# Choosing the Ewald splitting: one charge in a cube versus molecular dynamics

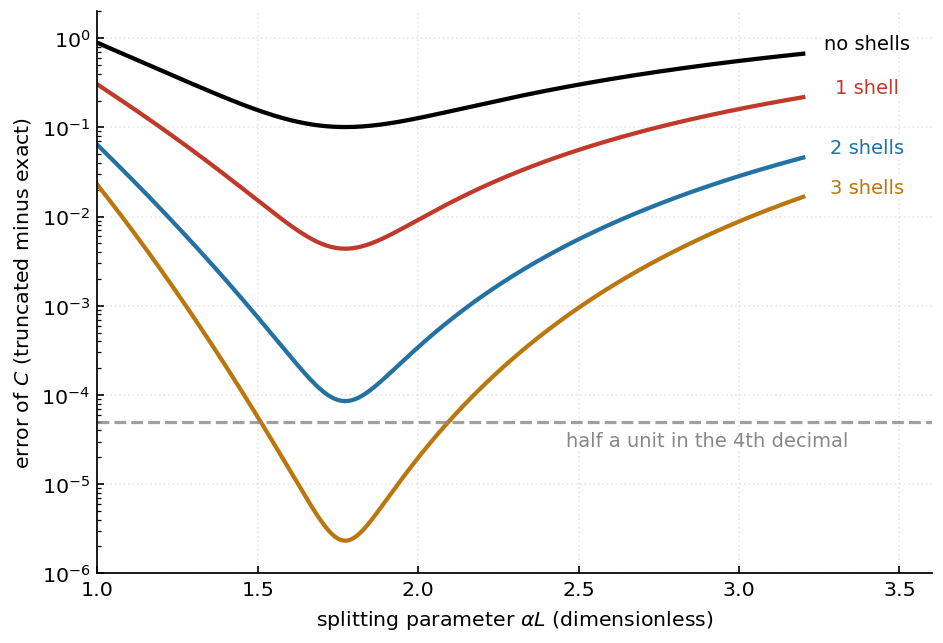

In molecular dynamics, Ewald's parameter $\alpha$ divides the Coulomb sum between real and reciprocal space. The same split gives the constant $C$ used to correct exact-exchange energies in periodic cells. For a unit point charge repeated on a simple cubic lattice of edge $L$, in a neutralising background, the potential near the charge is $1/r - C/R$ in atomic units, where $R = 0.620L$ is the radius of a sphere with the cell's volume. The curves show the error in $C$ when both sums stop after the same number of neighbour shells.

**What carries over.** The complete sums give the same $C$ for every $\alpha$; only truncation makes the choice matter. Too small an $\alpha$ leaves a real-space tail, which raises the left side of each curve. Too large an $\alpha$ leaves a reciprocal-space tail, which raises the right.

**What changes.** Molecular dynamics often uses a real-space cutoff of at most $L/2$ and leaves the rest to many reciprocal vectors on a mesh. Requiring $\operatorname{erfc}(\alpha L/2) = 10^{-5}$ gives $\alpha L \approx 6.2$, far beyond the right end of the curves. With three shells, the first omitted reciprocal shell would still carry a Gaussian factor of $e^{-4\pi^2/6.2^2} \approx 0.36$. At $\alpha L = \sqrt\pi$ that factor is $e^{-4\pi} \approx 3.5\times10^{-6}$.

The cubic lattice is its own reciprocal lattice, apart from scale, so omitted shells come in pairs. As $\alpha L$ grows, a real-space shell at squared distance $mL^2$ shrinks at a rate proportional to $e^{-m(\alpha L)^2}$. Its reciprocal partner grows at a rate proportional, with the same constant, to $(\sqrt\pi/\alpha L)^3e^{-m\pi^2/(\alpha L)^2}$. At $\alpha L=\sqrt\pi$ the two rates are equal for every $m$. All four minima therefore line up there, however many shells are kept.

The safe range follows a related, approximate rule: replacing $\alpha L$ by $\pi/(\alpha L)$ exchanges the two exponents. Read the two values of $\alpha L$ where the 3-shell curve crosses the dashed line, and multiply them: the product is close to $\pi$. The tolerance is thus better judged as a ratio to $\sqrt\pi$ than as a distance from it.

**Choosing a setting.** The exchange correction is $-C/(2R)$ per occupied spin orbital. In a cube of edge 12 bohr, $R = 7.44$ bohr, so an allowance of 1 meV ($3.7\times10^{-5}$ hartree) permits an error in $C$ of

$$2 \times 7.44 \times 3.7\times10^{-5} \approx 5.5\times10^{-4}.$$

Find that height on the vertical axis, about three quarters of the way up from $10^{-4}$ to $10^{-3}$. The lowest shell count whose curve dips below it is enough, provided $\alpha L$ stays near the minimum.

For a tabulated constant with an error below half a unit in the fourth decimal, use the dashed line instead. It calls for three shells, or 26 vectors in each sum. In either case, set $\alpha = \sqrt\pi/L$.